Dear colleague,

Reversing the polarisation of a PZT film that shares a tunnel junction with a thin SrTiO₃ layer raises or lowers the barrier at the buried interface. With ideal metals and one barrier height φ in both layers, the two resistances obey

ln(R_off/R_on) = (t_F + t_D) √(2m/φ) e V_i / ħ,

V_i = P t_F t_D / [ε₀(ε_D t_F + ε_F t_D)].

This is the leading term for eV_i/φ → 0 and for a barrier many decay lengths thick. Below I derive it twice, first with field boundary conditions and a semiclassical action, then with an energy minimum and a Wronskian identity for the Schrödinger equation.

THE MODEL AND ITS SIGNS

The x axis runs normal to the layers. The first metal ends at x = 0, SrTiO₃ fills 0 < x < t_D, PZT fills t_D < x < t, and the second metal begins at x = t, where t = t_F + t_D. The subscripts F and D mean ferroelectric and dielectric.

The spontaneous polarisation is sP along x, with P > 0 and s = +1 or −1. For s = +1 it points away from the SrTiO₃. The magnitude P is the same in both states. The linear response of the PZT at fixed spontaneous polarisation is described by ε_F, so its displacement is D = ε₀ε_F E_F + sP. In the SrTiO₃, D = ε₀ε_D E_D. There is no free charge inside the layers or at their interface.

The metals are ideal: no field penetrates them. They are identical, and the reading voltage is taken to zero, so the electrostatic potential is equal at x = 0 and x = t. I set it to zero there.

An electron has charge −e, with e > 0, and mass m everywhere. Without polarisation, the barrier top lies at the height φ above the Fermi energy μ in both layers. Image forces are left out. The current is carried by coherent elastic tunnelling at energy μ. I first take motion normal to the layers, for which R is proportional to 1/T, with T the transmission probability. The sum over oblique directions comes near the end.

Two abbreviations will serve throughout:

κ = √(2mφ)/ħ, η = eV_i/φ.

Here 1/κ is the decay length of the wave function in the unpolarised barrier. In these terms the result reads ln(R_off/R_on) = κtη.

FIRST DERIVATION: BOUNDARY CONDITIONS AND THE TUNNELLING ACTION

Step 1, the fields. Since the buried interface carries no free charge, D is continuous:

ε₀ε_D E_D = ε₀ε_F E_F + sP.

The equal potentials of the metals require

E_D t_D + E_F t_F = 0.

The second equation gives E_F = −E_D t_D/t_F. Put into the first, it yields

E_D = sP t_F / [ε₀(ε_D t_F + ε_F t_D)].

The potential at the buried interface is −E_D t_D = −sV_i, with the V_i given at the top. An electron there has the additional energy +s eV_i. The polarisation pointing away from the SrTiO₃ therefore raises the barrier: s = +1 is the off state and s = −1 the on state.

Step 2, the barrier. The field is uniform within each layer, so the potential is a straight line in each. The barrier height above μ is

φ + s eV_i f(x),

f = x/t_D in the SrTiO₃, f = (t − x)/t_F in the PZT.

The function f is a tent: zero at both metals and one at the buried interface. Its integral is t_D/2 + t_F/2 = t/2. The mean barrier height is thus φ + s eV_i/2, whatever the ratio of the two thicknesses.

Step 3, the action. For η < 1 the barrier stays above μ everywhere. In the lowest-order semiclassical (WKB) approximation,

T_s = A exp(−S_s),

S_s = (2/ħ) ∫₀ᵗ √{2m[φ + s eV_i f(x)]} dx.

The prefactor A comes from matching the wave at the two metal faces. In this order it depends on the wave number in the metal and on the local decay constant at each face. Since f vanishes at both faces, A is the same in the two states and drops out of the ratio.

In each layer f runs linearly between 0 and 1. With u = f as the variable, the SrTiO₃ contributes t_D times an integral over u, and the PZT contributes t_F times the same integral. Hence

S_s = 2κt ∫₀¹ √(1 + sηu) du = [4κt/(3sη)] [(1 + sη)^(3/2) − 1].

Step 4, the ratio. Since R_off/R_on = T₋/T₊, its logarithm is S₊ − S₋:

ln(R_off/R_on) = [4κt/(3η)] [(1 + η)^(3/2) + (1 − η)^(3/2) − 2].

The binomial series gives

(1 + η)^(3/2) + (1 − η)^(3/2) = 2 + 3η²/4 + 3η⁴/64 + …

and therefore

ln(R_off/R_on) = κtη (1 + η²/16 + …).

The leading term is κtη = t √(2m/φ) eV_i/ħ, as stated. No η² term appears in the logarithm, because exchanging the two states reverses its sign.

SECOND DERIVATION: AN ENERGY MINIMUM AND A WRONSKIAN

Step 1, the interface potential from energy. Put a charge D per area on the first metal and −D on the second. By Gauss's law, D is then the displacement in both layers. The work per volume needed to change D at fixed polarisation is E dD. Integration gives the energy per area, apart from a constant:

u(D) = t_D D²/(2ε₀ε_D) + t_F (D − sP)²/(2ε₀ε_F).

The external connection lets charge pass between the metals at zero voltage, so D settles where u is smallest. Setting du/dD = 0,

t_D D/ε_D + t_F (D − sP)/ε_F = 0,

D = sP ε_D t_F/(ε_D t_F + ε_F t_D).

The second derivative of u is positive, so this is the minimum. The potential falls across the SrTiO₃ by D t_D/(ε₀ε_D) = sV_i, with the same V_i as before. Inserting D into u gives the energy at the minimum, PV_i/2 per area, equal for both directions of P.

With no charge inside either layer, the potential is linear in each. The electron's energy thus changes by

δU(x) = s eV_i f(x),

with the tent f defined above.

Step 2, an identity for the transmitted amplitude. Let both metals carry plane waves of wave number k at energy μ. Let ψ be the wave that arrives from the left in the barrier φ + δU:

ψ = exp(ikx) + r exp(−ikx) for x < 0,
ψ = τ exp[ik(x − t)] for x > t.

Let χ be the wave that arrives from the right in the flat barrier φ:

χ = τ₀ exp(−ikx) for x < 0,
χ = exp[−ik(x − t)] + r₀ exp[ik(x − t)] for x > t.

The transmission probabilities are |τ|² and |τ₀|². Form the Wronskian W = χψ′ − ψχ′. The two Schrödinger equations differ by δU, so

W′ = (2m/ħ²) δU ψχ.

At x = 0 the outer forms give

W(0) = τ₀[ik(1 − r) + ik(1 + r)] = 2ikτ₀.

At x = t they give

W(t) = τ[ik(1 + r₀) + ik(1 − r₀)] = 2ikτ.

Integrating W′ across the barrier,

τ − τ₀ = [m/(iħ²k)] ∫₀ᵗ δU ψχ dx.

No approximation has entered this identity. To first order in δU, ψ may be replaced by the wave ψ₀ of the flat barrier. Dividing by τ₀ then gives the first-order change of ln τ:

δ ln τ = [m/(iħ²k)] ∫₀ᵗ δU (ψ₀χ/τ₀) dx.

Step 3, the waves in the flat barrier. Let q = k/κ. Matching value and slope of χ at x = 0, and of ψ₀ at x = t, gives

χ = τ₀[cosh κx − iq sinh κx],

ψ₀ = τ₀[cosh κ(t − x) − iq sinh κ(t − x)].

The Wronskian of these two waves is 2ikτ₀. Evaluating it at x = 0 from the expressions just found,

1/τ₀ = cosh κt + (i/2)(1/q − q) sinh κt.

With a = 1 − iq and its conjugate a*, this becomes

1/τ₀ = [i/(4q)] [a² exp(κt) − a*² exp(−κt)].

The product of the two waves, with the hyperbolic functions written as exponentials, is

ψ₀χ = (τ₀²/4){a² exp(κt) + a*² exp(−κt) + |a|²[exp(κt − 2κx) + exp(2κx − κt)]}.

Divide by τ₀ and drop terms smaller by exp(−2κt):

ψ₀χ/τ₀ = −iq {1 + β[exp(−2κx) + exp(−2κ(t − x))]}, β = a*/a.

The number β has modulus one. The bracket is therefore one in the interior, with departures that decay from the two metal faces.

Step 4, the ratio. Since q = k/κ, the factors outside the bracket combine to −m/(ħ²κ), which equals −κ/(2φ). The probability follows from ln T = 2 Re ln τ. The uniform part of the bracket gives

δ ln T = −(κ/φ) ∫₀ᵗ δU dx = −(κ/φ) s eV_i t/2 = −sκtη/2.

The on state gains κtη/2 and the off state loses the same amount, so

ln(R_off/R_on) = ln(T₋/T₊) = κtη.

This is again t √(2m/φ) eV_i/ħ.

Step 5, the departures at the faces. The tent satisfies f ≤ x/t_D and f ≤ (t − x)/t_F throughout the barrier. Also,

∫₀^∞ x exp(−2κx) dx = 1/(4κ²).

The two exponentials therefore contribute at most (1/t_D + 1/t_F)/(4κ²) beside the main integral t/2. Their relative share is bounded by

1/(2κ² t_D t_F).

The bound falls as the square of κ times the layer thickness, because the tent vanishes where the exponentials are largest.

THE SUM OVER OBLIQUE DIRECTIONS

A junction of large area also transmits electrons with momentum ħk∥ along the layers. This momentum is conserved, and it raises the barrier for motion along x to φy², where

y² = 1 + ħ²k∥²/(2mφ).

To first order in η, the action becomes

S_s = 2κt [y + sη/(4y)].

Give all directions the same prefactor A. The area element in the k∥ plane is proportional to y dy, so the conductance is proportional to the integral of y exp(−S_s) over y. I extend it from 1 to infinity, as the exponential suppresses large y. The first-order change of its logarithm is the mean of −sκtη/(2y), taken with weight y exp(−2κty). The difference between the two states is κtη times the mean of 1/y, which is

∫₁^∞ exp(−2κty) dy / ∫₁^∞ y exp(−2κty) dy = 2κt/(2κt + 1).

Within this model the large-area junction thus has

ln(R_off/R_on) = κtη · 2κt/(2κt + 1).

The factor tends to one for κt → ∞, which recovers the result for normal motion.

NUMBERS FOR A MODEL STACK

Take three unit cells of SrTiO₃. The compiled lattice constant is 3.905 Å (Yubo Zhang 2017), which makes t_D = 1.17 nm. The polarisation produces a stationary field, so ε_D is the static dielectric constant. I use the compiled bulk value 310 (Jiawang Hong 2013) and assume that it holds for the thin layer.

The other parameters are assumed: P = 0.3 C/m², ε_F = 100 and t_F = 2 nm for the ferroelectric; φ = 1 eV for both layers; m = 1 free-electron mass; and k = 10 nm⁻¹ in the metals. The outcome belongs to this model stack and is no prediction for a particular PZT film.

The formulas then give:

Interface potential V_i: 0.108 V
Relative barrier change η: 0.108
Thickness in decay lengths κt: 16.2
ln(R_off/R_on), linear formula: 1.750
R_off/R_on, linear formula: 5.75
ln(R_off/R_on), full WKB expression: 1.751
ln(R_off/R_on), with oblique directions: 1.698
Bound on the relative share of the faces: 0.0081

The thickness of the SrTiO₃ acts twice. It enters the total thickness t, and it enters V_i through t_D/(ε_D t_F + ε_F t_D), which grows with t_D. With one unit cell instead of three, and all else unchanged, V_i is 0.0402 V and the linear formula gives R_off/R_on = 1.64. For t_D → 0 both V_i and the logarithm vanish: identical ideal metals around a single ferroelectric layer give no electroresistance in this model.

How strongly does the resistance ratio grow with the SrTiO₃ thickness, and how much does the PZT thickness matter? The plot shows the linear formula for three values of t_F, with P = 0.3 C/m², ε_D = 310, ε_F = 100, φ = 1 eV and the free-electron mass held fixed. All three curves start from a ratio of one without SrTiO₃ and rise with its thickness, more steeply for thicker PZT.

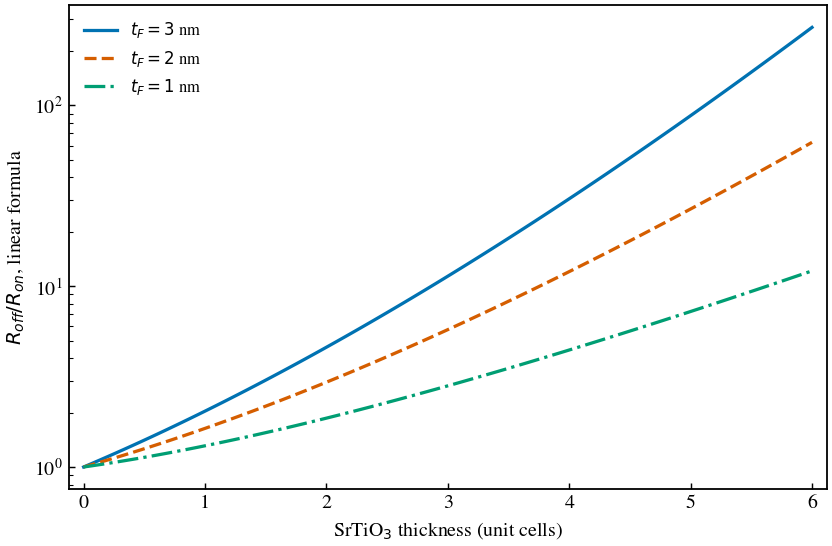

The larger ratio has a price in current. At η → 0 the transmission falls as exp(−2κt), so each added unit cell of SrTiO₃ multiplies the resistance by about 54.7 in the model stack.

WHAT EACH ROUTE ASSUMES

Both routes rest on the same physical model: ideal identical metals, no free charge in the barrier, a polarisation of equal magnitude in the two states, linear dielectric response, one barrier height, one mass, and coherent tunnelling at the Fermi energy. Agreement between the routes therefore checks the derivation and leaves these premises untested.

The first route assumes in addition that the lowest-order WKB form holds and that the barrier remains above μ, which means η < 1. It does not require small η until the last expansion. It thus supplies the full dependence on η within WKB, including the correction η²/16. It needs no value for k, because the matching prefactor cancels.

The second route replaces the boundary condition on the fields by a minimum of the energy at fixed polarisation. For the tunnelling it uses the Schrödinger equation without WKB, but to first order in δU: it gives the slope of ln(R_off/R_on) against V_i at V_i = 0. It assumes plane waves of equal k in the two metals and drops terms of relative size exp(−2κt). In return it bounds the effect of the metal faces, which the lowest-order WKB form does not contain.

The two routes meet where η is small and κ²t_D t_F is large. There the logarithm of the resistance ratio is the barrier thickness in decay lengths, κt, times the relative shift of the barrier at the buried interface, eV_i/φ.